\section*{Appendix: Phonon scattering by the static strain field of a dislocation}

\subsection*{Premises and conventions}

The solid is an elastically isotropic continuum of density $\rho$ with three phonon branches. Each branch is described by a scalar displacement $u$ with $\omega=vk$ and the same $v$, and scattering does not convert one branch into another. Positions refer to the unstrained material, so that $\rho$ stays constant under strain. The dislocations are straight, with random orientations and uncorrelated positions, and $N_d$ is their line length per volume. Scattering is treated to first order in the strain (Born approximation).

A static strain $\varepsilon_{ij}$ changes the stiffness in the energy density $\tfrac12 C_{ij}\,\partial_i u\,\partial_j u$. The model takes
\begin{equation}
C_{ij}=\rho v^2\left(\delta_{ij}-6\gamma\,\varepsilon_{ij}\right).
\label{eq:stiff}
\end{equation}
For uniform strain and direction $\mathbf n=\mathbf k/k$ this gives $\delta\omega/\omega=-3\gamma\,n_i\varepsilon_{ij}n_j$ to first order. A uniform dilatation $\varepsilon_{ij}=\Delta\,\delta_{ij}/3$ then gives $\delta\omega/\omega=-\gamma\Delta$, so $\gamma$ is the Gr\"uneisen parameter. A coupling to the dilatation alone would give no scattering from a screw dislocation, whose strain is found below to have zero trace.

\subsection*{Fourier transform of the strain}

Let the line lie along $z$, let $\mathbf q$ lie in the $xy$ plane, and set $\hat{\mathbf m}=\hat{\mathbf z}\times\hat{\mathbf q}$. The transform is $\tilde f(\mathbf q)=\int d^2r\,f\,e^{-i\mathbf q\cdot\mathbf r}$. The elastic distortion $\beta_{ij}=\partial_i u^{\rm s}_j$, with $\mathbf u^{\rm s}$ the static displacement, integrates to the Burgers vector around the line, $\oint\beta_{ij}\,dl_i=b_j$. By Stokes' theorem,
\begin{equation}
\partial_x\beta_{yj}-\partial_y\beta_{xj}=b_j\,\delta(x)\delta(y)
\quad\Rightarrow\quad
\tilde\beta_{mj}=-\frac{i\,b_j}{q}.
\label{eq:beta}
\end{equation}
Nothing depends on $z$, so $\beta_{zj}=0$. Force balance without body forces requires $\tilde\sigma_{qj}=0$ for every $j$. Hooke's law then gives $\tilde\varepsilon_{qm}=\tilde\varepsilon_{qz}=0$.

\emph{Screw}, $\mathbf b=b\hat{\mathbf z}$. Equation \eqref{eq:beta} gives $\tilde\varepsilon_{mm}=0$, and $\tilde\sigma_{qq}=0$ then gives $\tilde\varepsilon_{qq}=0$. What remains is
\begin{equation}
\tilde\varepsilon_{mz}=\tfrac12\tilde\beta_{mz}=-\frac{ib}{2q}.
\label{eq:screw}
\end{equation}
This is the transform of the real-space field $\varepsilon_{\theta z}=b/(4\pi r)$.

\emph{Edge}, $\mathbf b\perp\hat{\mathbf z}$. Here $\tilde\varepsilon_{mz}=0$. With $\varepsilon_{zz}=0$ and Poisson ratio $\nu$, the condition $\tilde\sigma_{qq}=0$ reads $(1-\nu)\tilde\varepsilon_{qq}+\nu\tilde\varepsilon_{mm}=0$. Hence
\begin{equation}
\tilde\varepsilon_{mm}=-\frac{i\,\mathbf b\cdot\hat{\mathbf m}}{q},\qquad
\tilde\varepsilon_{qq}=-s\,\tilde\varepsilon_{mm},\qquad
s=\frac{\nu}{1-\nu}.
\label{eq:edge}
\end{equation}

\subsection*{Relaxation rate}

Take a volume $V=SL$ with length $L$ along the line. The expansion of $u$ in phonon operators has amplitudes $\sqrt{\hbar/(2\rho V\omega)}$. In the perturbation $\tfrac12\int\delta C_{ij}\,\partial_iu\,\partial_ju\,d^3r$ two equal cross terms take a phonon from $\mathbf k$ to $\mathbf k'=\mathbf k+\mathbf q$. At equal frequencies the matrix element is
\begin{equation}
M=\frac{\hbar}{2\rho V\omega}\,L\,k'_i\,\delta\tilde C_{ij}\,k_j
=\frac{\hbar\omega}{S}\,\Phi,\qquad
\Phi=-3\gamma\,n'_i\,\tilde\varepsilon_{ij}\,n_j ,
\label{eq:M}
\end{equation}
with $k_z$ conserved.

For elastic scattering the Bose factors combine to $N(1+N')-N'(1+N)=N-N'$, where $N$ and $N'$ are the occupations of $\mathbf k$ and $\mathbf k'$. After averaging over dislocation orientations, the scattering probability depends on direction through $\mathbf n\cdot\mathbf n'$ alone. A deviation of $N$ proportional to $\mathbf n\cdot\nabla T$ therefore decays at the rate obtained by weighting each transition with $1-\mathbf n\cdot\mathbf n'=q^2/(2k^2)$.

Let $\alpha$ be the angle between $\mathbf k$ and the line, and $\varphi$ the angle through which the component $k_\perp=k\sin\alpha$ turns. Since $\partial\omega/\partial k_\perp=v k_\perp/k$, the energy integral is
\begin{equation}
\int k'_\perp\,dk'_\perp\;\delta(\hbar\omega'-\hbar\omega)=\frac{k}{\hbar v}.
\label{eq:delta}
\end{equation}
Uncorrelated positions make the interference terms between different lines average to zero, so the rates of the lines add. For parallel lines $N_dS$ of them cross the area $S$, and Fermi's golden rule gives
\begin{equation}
\frac1\tau
=N_dS\,\frac{2\pi}{\hbar}\,\frac{S}{4\pi^2}\,\frac{k}{\hbar v}
\left\langle\int_0^{2\pi}\!d\varphi\,|M|^2\,\frac{q^2}{2k^2}\right\rangle
=\frac{N_d\,\omega}{4\pi}\left\langle\int_0^{2\pi}\!d\varphi\;q^2|\Phi|^2\right\rangle .
\label{eq:rate}
\end{equation}
The brackets average over the orientation of the line, with $\langle g\rangle=\tfrac12\int_0^\pi g\sin\alpha\,d\alpha$ for a function of $\alpha$. Because $\tilde\varepsilon\propto1/q$, the product $q^2|\Phi|^2$ does not depend on $k$, and the rate is linear in $\omega$. The weight $q^2$ also cancels the $1/q^2$ divergence of $|\Phi|^2$ in the forward direction.

The transfer is $q=2k\sin\alpha\sin(\varphi/2)$. The components of $\mathbf n$ and $\mathbf n'$ along $\hat{\mathbf q}$ are $\mp\sin\alpha\sin(\varphi/2)$. Along $\hat{\mathbf m}$ both have the same component, of magnitude $\sin\alpha\,|\cos(\varphi/2)|$, and along $z$ both have $\cos\alpha$.

\emph{Screw.} Equations \eqref{eq:screw} and \eqref{eq:M} give
\begin{equation}
q^2|\Phi|^2=9\gamma^2b^2\sin^2\!\alpha\,\cos^2\!\alpha\,\cos^2\tfrac{\varphi}{2}.
\end{equation}
The $\varphi$ integral of $\cos^2(\varphi/2)$ is $\pi$, and $\langle\sin^2\alpha\cos^2\alpha\rangle=2/15$.

\emph{Edge.} Equations \eqref{eq:edge} and \eqref{eq:M} give
\begin{equation}
q^2|\Phi|^2=9\gamma^2(\mathbf b\cdot\hat{\mathbf m})^2\sin^4\!\alpha
\left(\cos^2\tfrac{\varphi}{2}+s\,\sin^2\tfrac{\varphi}{2}\right)^2 .
\end{equation}
Rotation about the line averages $(\mathbf b\cdot\hat{\mathbf m})^2$ to $b^2/2$. The $\varphi$ integral of the squared bracket is $\tfrac{\pi}{4}(3+2s+3s^2)$, and $\langle\sin^4\alpha\rangle=8/15$.

With a fraction $f$ of the line length of edge type and the rest of screw type, \eqref{eq:rate} becomes
\begin{equation}
\frac1\tau=A\,N_d\,b^2\gamma^2\,\omega,\qquad
A=fA_{\rm e}+(1-f)A_{\rm s},
\label{eq:main}
\end{equation}
\begin{equation}
A_{\rm s}=\frac{3}{10},\qquad
A_{\rm e}=\frac{3}{20}\left(3+2s+3s^2\right).
\label{eq:A}
\end{equation}

\subsection*{Comparison with the core}

Model the core as a line of cross-section $a^2$ in which the stiffness changes by $\eta\rho v^2\delta_{ij}$. For $qa\ll1$ its transform is constant, and \eqref{eq:M} gives $\Phi=\tfrac12\eta a^2\,\mathbf n\cdot\mathbf n'$ with $\mathbf n\cdot\mathbf n'=\cos^2\alpha+\sin^2\alpha\cos\varphi$. Inserting this and $q^2=2k^2\sin^2\alpha\,(1-\cos\varphi)$ in \eqref{eq:rate} yields
\begin{equation}
\frac{1}{\tau_{\rm c}}=\frac{11\,\eta^2}{210}\,\frac{N_d\,a^4\omega^3}{v^2},
\qquad
\frac{\tau}{\tau_{\rm c}}=\frac{11\,\eta^2}{210\,A\gamma^2}\,\frac{a^4\omega^2}{b^2v^2}.
\label{eq:core}
\end{equation}
The ratio vanishes as $\omega^2$, so the strain field outweighs the core at low frequency.

\subsection*{Thermal conductivity}

The three branches have the mode density $3\omega^2/(2\pi^2v^3)$. With $x=\hbar\omega/(k_BT)$ the lattice conductivity is
\begin{equation}
\kappa=\frac{v^2}{3}\int_0^{\omega_D}\!d\omega\,\frac{3\omega^2}{2\pi^2v^3}\,
\frac{k_B\,x^2e^x}{(e^x-1)^2}\,\tau(\omega).
\label{eq:kint}
\end{equation}
Let strain scattering act alone, and let $T$ be far below the Debye temperature $\theta_D=\hbar\omega_D/k_B$. The integrand decays as $x^3e^{-x}$ at large $x$, so the upper limit may be taken to infinity. Integration by parts gives
\begin{equation}
\int_0^\infty\!\frac{x^3e^x}{(e^x-1)^2}\,dx=3\int_0^\infty\!\frac{x^2}{e^x-1}\,dx=6\,\zeta(3),
\end{equation}
where $\zeta$ is the Riemann zeta function. Therefore
\begin{equation}
\kappa=\frac{3\,\zeta(3)}{\pi^2}\,\frac{k_B^3\,T^2}{\hbar^2\,v\,A\,N_d\,b^2\gamma^2}\;\propto\;\frac{T^2}{N_d}.
\label{eq:kappa}
\end{equation}

\subsection*{Illustration: cold-worked Cu--Al wiring metal}

Consider a model of a dilute, copper-rich Cu--Al wiring metal at 2~K with a given dislocation density of 10¹⁵~m$^{-2}$ after cold work. The model alloy is assigned the elastic constants and Debye temperature of copper. The compiled room-temperature constants are $C_{11}=$ 168.3~GPa, $C_{12}=$ 121.2~GPa and $C_{44}=$ 75.7~GPa (listed by Blaschke), and $\theta_D=$ 343~K (listed by Wikipedia, temperature not stated).

The Voigt averages $B=(C_{11}+2C_{12})/3$ and $G=(C_{11}-C_{12}+3C_{44})/5$ give
\begin{equation}
\nu=\frac{3B-2G}{2(3B+G)},
\end{equation}
which is 0.323. Equation \eqref{eq:A} then gives $A_{\rm e}=$ 0.696.

The Burgers vector is assumed to be $b=$ 0.25~nm and to equal the nearest-neighbour distance of the fcc lattice, whose atomic density is $\sqrt2/b^3$. One mode per atom and branch fixes the Debye wavevector through $k_D^3=6\pi^2\sqrt2/b^3$, so that
\begin{equation}
v=\frac{k_B\theta_D\,b}{\hbar\,(6\sqrt2\,\pi^2)^{1/3}},
\end{equation}
which is 2570~m\,s$^{-1}$.

With an assumed edge fraction $f=$ 0.5 and an assumed $\gamma=$ 2, the coefficient is $A=$ 0.498. The relaxation rate divided by $\omega$ is $AN_db^2\gamma^2=$ 1.25 × 10⁻⁴. Equation \eqref{eq:kappa} gives
\begin{center}
$\kappa=$ 1.08~W\,m$^{-1}$\,K$^{-1}$.
\end{center}

For the core, assume $a=b$ and $\eta=$ 1. At $\hbar\omega/(k_BT)=$ 3 the largest value of $qa$ is $2\omega a/v=$ 0.153, and \eqref{eq:core} gives $\tau/\tau_{\rm c}=$ 1.54 × 10⁻⁴, so the core rate is less than a hundredth of the strain-field rate. If further scattering rates are added to $1/\tau$ at each frequency, the integrand of \eqref{eq:kint} decreases. The value of $\kappa$ above is therefore an upper limit on the lattice conductivity of this model alloy.

Temperature $T$ runs from 2~K to $\theta_D$ in the plot of $\kappa$ for strain scattering alone, with $N_d=$ 10¹⁵~m$^{-2}$, $b=$ 0.25~nm, $\gamma=$ 2 and $f=$ 0.5 held fixed. The $T^2$ law \eqref{eq:kappa} coincides with the full integral \eqref{eq:kint} at low temperature, and at $T=\theta_D/10$ the integral still reaches 99.1\% of it. Towards $\theta_D$ the cutoff at $\omega_D$ makes the full result level off, while the $T^2$ law continues to rise.

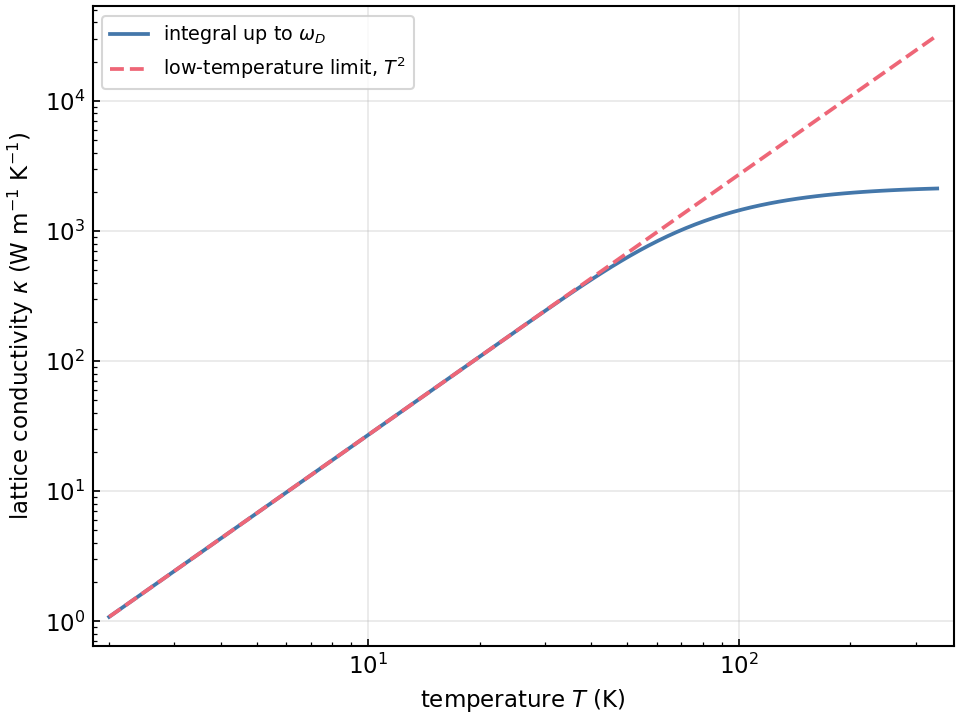

